# The second doubling

When arsenic in silicon clusters around a vacant site, it can eject a silicon interstitial:

$$m\,\mathrm{As}^+ + m\,e^- + \mathrm{Si}\rightarrow \mathrm{As}_m\mathrm{V}+I$$

The curves model this balance at 750 °C with ideally dilute ions and a rigid parabolic band. $S_{bal}$ is the neutral-interstitial concentration, relative to equilibrium, that halts clustering.

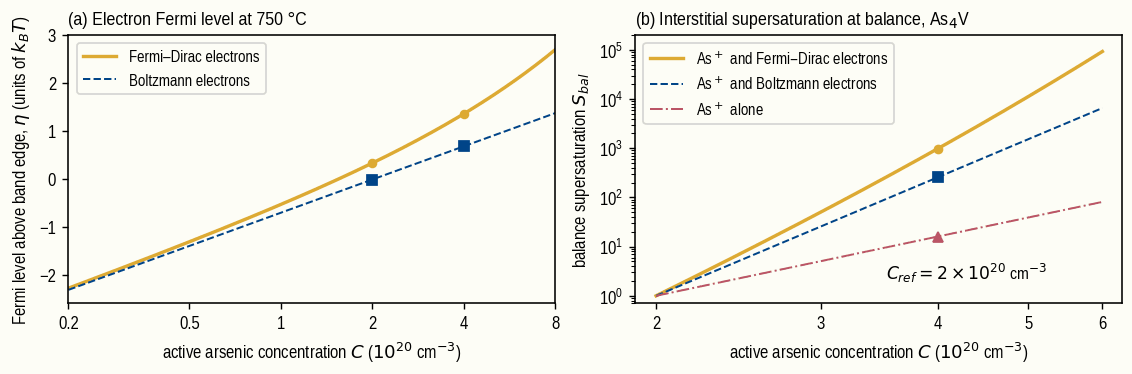

## Exercise

Consider As$_2$V instead. Compare two doublings of $C$: 2→4 and 4→8, in the units of the axis. Each starts in balance at $S=1$, and cluster content is held fixed. Find $S_{bal}$ after each.

## Solution

Each ion contributes $\ln C$ and each electron $\eta$ to the drive, in units of $k_BT$. With two of each,

$$S_{bal}=\left(2e^{\Delta\eta}\right)^2=4e^{2\Delta\eta}.$$

The yellow curve in (a) reads $\eta\approx0.33$, $1.36$ and $2.70$ at $C=2$, 4 and 8, so $\Delta\eta\approx1.03$, then $1.34$. Hence $S_{bal}$ is about 30 after the first doubling and 60 after the second. The square root of the yellow marker's height in (b) checks the first result, because As$_4$V doubles the exponent.

The straight dashed line would give $2^4=16$ both times. Fermi–Dirac electrons must occupy ever higher states as the band fills, so equal concentration ratios bring growing drives. Band-gap narrowing, omitted here, would reduce both values.